**The annotated result.** A spherical oxide precipitate of radius $r$ grows in silicon and emits self-interstitials. If all of them condense in one extrinsic $\{111\}$ Frank loop, the loop radius is

$$R=a\sqrt{\frac{g\,C_p\,r^3}{2\sqrt3}},\qquad R\propto r^{3/2}.$$

## Comment 1, on the symbols and premises

The length $a$ is the edge of the conventional cubic cell of silicon, which holds eight atoms. The concentration $C_p$ is the number of oxygen atoms, not of oxide formula units, per volume of precipitate. The number $g$ is the number of silicon self-interstitials emitted per oxygen atom incorporated. The radius $R$ is that of the disc of inserted silicon.

The derivation uses five premises.

1. The precipitate is a sphere at every stage, grows from $r=0$, and has a uniform, constant $C_p$.
2. The emission ratio $g$ is constant during growth.
3. Every emitted interstitial ends in the one loop, and the loop has no other source or sink of atoms.
4. The loop is a circular disc, one $\{111\}$ double layer thick, with the areal density of the perfect crystal up to its edge.
5. The number of atoms in the disc is treated as a continuous variable.

These premises fix the range of validity. The proof counts atoms twice, once where they leave the precipitate and once where they arrive in the loop.

## Comment 2, on "emitted by a sphere"

Let $s$ be the precipitate radius at an intermediate stage. When it increases by $ds$, the precipitate gains the volume $4\pi s^2\,ds$. By premise 1 this shell contains $4\pi C_p s^2\,ds$ oxygen atoms. By the definition of $g$, its formation releases

$$dN_I=4\pi g\,C_p\,s^2\,ds$$

interstitials. With $g$ and $C_p$ constant, integration from $0$ to $r$ gives

$$N_I=4\pi g\,C_p\int_0^r s^2\,ds=\frac{4\pi}{3}\,g\,C_p\,r^3.\tag{1}$$

The count uses the oxygen contained in the precipitate. It therefore includes both the oxygen that diffused in from outside and the oxygen that was already dissolved in the volume now occupied by oxide.

If the composition is written $\mathrm{SiO}_x$ and $C_f$ is the concentration of formula units, then $C_p=xC_f$. The number of interstitials per formula unit is correspondingly $xg$. The product $gC_p=(xg)C_f$ is the same in both conventions, but combining $g$ per oxygen atom with $C_f$ would lose a factor $x$ in $N_I$ and a factor $\sqrt{x}$ in $R$.

## Comment 3, on where the interstitials come from

The ratio $g$ follows from a balance of silicon atoms if the precipitate absorbs no vacancies. Let the precipitate have volume $V$. Let a fraction $\delta$ of this volume be gained by pushing the surrounding silicon outward, with $\delta>0$ for outward displacement. The remaining volume $(1-\delta)V$ is obtained by removing silicon from the unstrained crystal.

The removed region held $8(1-\delta)V/a^3$ silicon atoms, because a cell of volume $a^3$ holds eight. Of these, the oxide retains $C_pV/x$, one silicon atom for every $x$ oxygen atoms. The rest is emitted:

$$g\,C_pV=\frac{8(1-\delta)V}{a^3}-\frac{C_pV}{x}.$$

Division by $C_pV$ gives

$$g=\frac{8(1-\delta)}{a^3C_p}-\frac1x.\tag{2}$$

Thus $g$ is constant during growth if $C_p$, $x$, $a$ and $\delta$ are constant, which is a sufficient condition for premise 2. Solving for $\delta$ turns the relation into a consistency check on any chosen set of parameters:

$$\delta=1-\frac{a^3C_p}{8}\left(g+\frac1x\right).\tag{3}$$

Outward displacement lowers $g$ at fixed $C_p$, since it supplies room that would otherwise have to come from emitted silicon.

## Comment 4, on "extrinsic Frank loop"

Silicon has the diamond structure: a face-centred cubic lattice with two atoms at each lattice point, separated by $(a/4)[111]$. Take the loop plane to be $(111)$. The two atoms of a pair then lie one above the other along the plane normal, joined by a bond of length $\sqrt3\,a/4$. One lattice plane of such pairs is the double layer of premise 4.

Successive double layers occupy the lateral positions $A$, $B$, $C$, $A$, $B$, $C$, and so on. Their spacing is $a/\sqrt3$, as Comment 5 shows. The vertical gap between the upper atoms of one double layer and the lower atoms of the next is therefore

$$\frac{a}{\sqrt3}-\frac{\sqrt3\,a}{4}=\frac{a}{4\sqrt3}.$$

If two neighbouring double layers had the same letter, atoms would face each other across this gap at one third of the bond length. Neighbouring letters must therefore differ. With different letters, each atom at the gap has three neighbours across it at lateral distance $a/\sqrt6$. Their distance is

$$\sqrt{\frac{a^2}{6}+\frac{a^2}{48}}=\frac{\sqrt3\,a}{4},$$

which is again the bond length. An extra double layer between $C$ and $A$ must consequently take position $B$:

$$\ldots ABC\;\mathbf{B}\;ABC\ldots$$

Every atom inside the disc keeps four neighbours at the bond length. The inserted layer is what makes the fault extrinsic, and interstitials supply its atoms.

The insertion moves the crystal above the disc along the normal by one double-layer spacing relative to the crystal below. Up to the sign convention, the Burgers vector is

$$\mathbf b=\frac a3[111],\qquad |\mathbf b|=\frac a3\sqrt3=\frac{a}{\sqrt3}.$$

Translations of the face-centred cubic lattice have Cartesian components that are integer multiples of $a/2$. The components $a/3$ are not, so $\mathbf b$ is not a lattice translation, and the stacking fault extends over the whole disc.

## Comment 5, on the number of atoms per area

Three primitive translations of the lattice are

$$\mathbf u=\frac a2(1,-1,0),\qquad \mathbf v=\frac a2(0,1,-1),\qquad \mathbf w=\frac a2(1,1,0).$$

The first two are perpendicular to $[111]$ and span the mesh of a $(111)$ lattice plane. Their scalar products are $\mathbf u\cdot\mathbf u=\mathbf v\cdot\mathbf v=a^2/2$ and $\mathbf u\cdot\mathbf v=-a^2/4$. The mesh area is therefore

$$A_m=\sqrt{(\mathbf u\cdot\mathbf u)(\mathbf v\cdot\mathbf v)-(\mathbf u\cdot\mathbf v)^2}
=\sqrt{\frac{a^4}{4}-\frac{a^4}{16}}=\frac{\sqrt3}{4}a^2.$$

The primitive cell has volume $a^3/4$, because the cubic cell contains four lattice points. Dividing by the mesh area gives the spacing of successive lattice planes:

$$d=\frac{a^3/4}{\sqrt3\,a^2/4}=\frac{a}{\sqrt3}.$$

Each mesh carries one lattice point and hence two silicon atoms. The areal density of the double layer is

$$\sigma=\frac{2}{A_m}=\frac{8}{\sqrt3\,a^2}.\tag{4}$$

The Burgers vector gives the same density by a second route. A disc of area $\pi R^2$ and thickness $|\mathbf b|=a/\sqrt3$ has volume $\pi R^2a/\sqrt3$. At eight atoms per $a^3$ it contains $8\pi R^2/(\sqrt3\,a^2)=\pi R^2\sigma$ atoms.

Counting one atomic plane instead of the double layer would halve $\sigma$. At fixed $N_I$ this would double the area and make $R$ too large by a factor $\sqrt2$.

## Comment 6, on "all condense in one loop"

By premise 3, the number of atoms in the loop equals the number emitted:

$$\pi R^2\sigma=N_I.$$

Insert equations (1) and (4):

$$\frac{8\pi R^2}{\sqrt3\,a^2}=\frac{4\pi}{3}\,g\,C_p\,r^3.$$

Cancel $\pi$ and multiply by $\sqrt3\,a^2/8$:

$$R^2=\frac{4\sqrt3}{24}\,a^2g\,C_p\,r^3
=\frac{\sqrt3}{6}\,a^2g\,C_p\,r^3
=\frac{a^2g\,C_p\,r^3}{2\sqrt3}.$$

The last step uses $\sqrt3/6=1/(2\sqrt3)$. Since a radius is positive, the positive square root gives

$$\boxed{R=a\sqrt{\frac{g\,C_p\,r^3}{2\sqrt3}}}\tag{5}$$

If a constant fraction $f$ of the interstitials reaches the loop, $N_I$ is replaced by $fN_I$ and $R$ is multiplied by $\sqrt f$. If all interstitials are shared equally among $n$ loops, each loop receives $N_I/n$ and its radius is the value in equation (5) divided by $\sqrt n$.

## Comment 7, on the power of $r$

The source is proportional to a volume, $N_I\propto r^3$, while the loop stores atoms in proportion to an area, $N_I\propto R^2$. Equating the two gives $R\propto r^{3/2}$. The change of dimension from volume to area requires a length, which can be collected from equation (5):

$$R=\sqrt{\frac{r^3}{\ell}},\qquad \ell=\frac{2\sqrt3}{a^2g\,C_p},\qquad \frac Rr=\sqrt{\frac r\ell}.\tag{6}$$

The product $a^2C_p$ has the dimension of an inverse length and $g$ is a pure number, so $\ell$ is a length. The ratio $R/r$ grows as $r^{1/2}$: the loop outgrows its source because its atoms are spread in a single double layer.

The exponent depends on premise 2. If $g$ varies with the radius $s$ while $C_p$ stays constant, the same balance before integration gives

$$R^2=\frac{\sqrt3}{2}\,a^2C_p\int_0^r g(s)\,s^2\,ds.$$

For $g(s)\propto s^m$ with $m>-3$, the integral is proportional to $r^{3+m}$, and $R\propto r^{(3+m)/2}$. The exponent $3/2$ is the case $m=0$.

## Comment 8, on a loop that starts late

Suppose that the loop starts with zero radius when the precipitate has reached $r_0$, and that the interstitials emitted earlier have gone elsewhere. The lower limit of the integral in Comment 2 then becomes $r_0$, so that for $r>r_0$

$$R^2=\frac{r^3-r_0^3}{\ell}.$$

The local exponent, which is the slope in a plot of $\ln R$ against $\ln r$, follows by differentiation:

$$\frac{d\ln R}{d\ln r}=\frac r2\,\frac{3r^2}{r^3-r_0^3}=\frac32\,\frac{r^3}{r^3-r_0^3}.$$

It exceeds $3/2$ for $r_0>0$ and tends to $3/2$ as $r/r_0\to\infty$. If the earlier interstitials are instead stored and later join the loop, the full count in equation (1) applies again, and equation (5) holds once they have all condensed.

The radius of the late loop rises steeply just above $r=r_0$ and then approaches the straight line of slope $3/2$ from below. Both axes are logarithmic and show $R$ in units of $\sqrt{r_0^3/\ell}$ against $r/r_0$, with the same constant $\ell$ for the late loop and for the full count of equation (5).

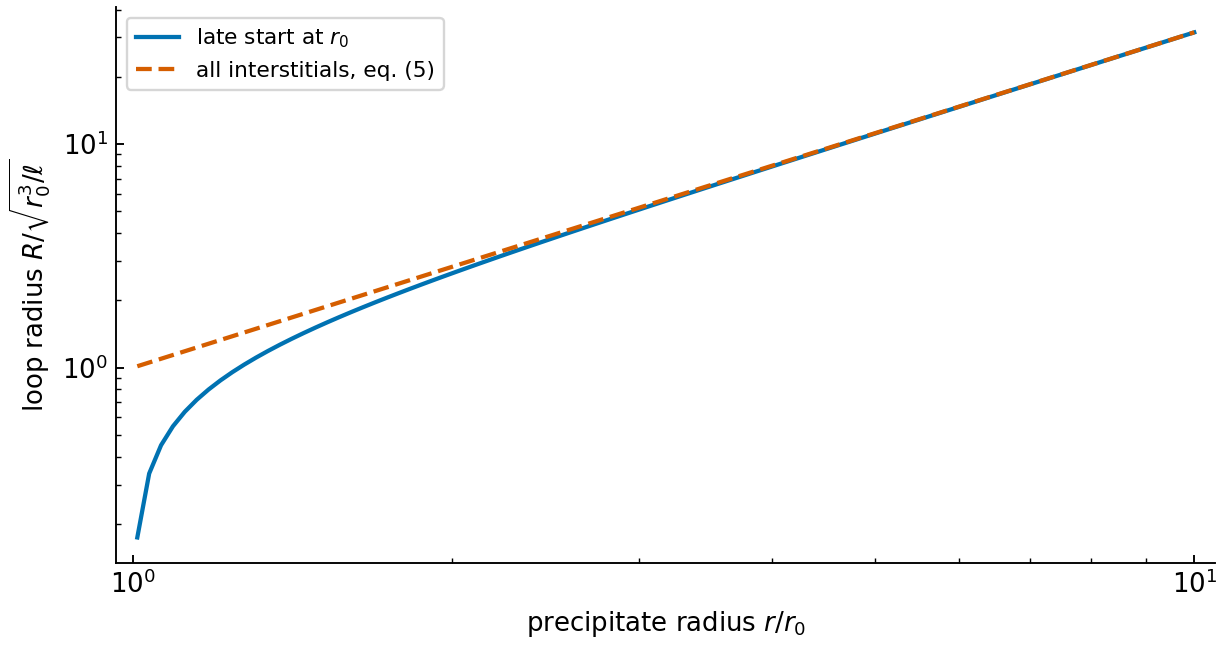

## Comment 9, on time and temperature

Equation (5) relates two sizes and contains no rate. A time law for the loop requires a growth law for the precipitate. For the premise $r^2=kt$ with constant $k$, equation (6) gives

$$R=\frac{(kt)^{3/4}}{\sqrt\ell}.$$

The exponent $3/4$ is the product of $3/2$ from the atom balance and $1/2$ from the assumed growth law. It also requires that the interstitials reach the loop without delay.

Temperature does not appear explicitly in equation (5). At a given $r$ it can change $R$ through $a$, $C_p$ and $g$. If these are specified for the growth temperature, no diffusion coefficient is needed to find $R$.

## Comment 10, a numerical illustration

Consider a model precipitate grown at 1050 °C to a radius of 50 nm, with $g=$ 0.6. The assumed parameters at this temperature are $a=$ 0.54 nm, $C_p=$ 4.6 × 10²² cm$^{-3}$ and an oxygen-to-silicon ratio $x=$ 2. The results below belong to this model.

First check the parameters with equation (3). It gives $\delta=$ 0.0040. This is positive, so the chosen $g$ and $C_p$ correspond to a slight outward displacement of the silicon, by 0.40 percent of the precipitate volume.

The precipitate contains

$$N_O=\frac{4\pi}{3}C_pr^3$$

oxygen atoms, which is 2.41 × 10⁷. Multiplication by $g$ gives $N_I=$ 1.45 × 10⁷ emitted interstitials.

From equation (4), the double layer holds $\sigma=$ 15.8 atoms per nm$^2$. The interstitials therefore fill a disc of area $N_I/\sigma=$ 0.912 µm$^2$. Its radius, in agreement with equation (5), is

**$R=$ 539 nm.**

The characteristic length in equation (6) is $\ell=$ 0.430 nm, and the loop radius is 10.8 times the precipitate radius.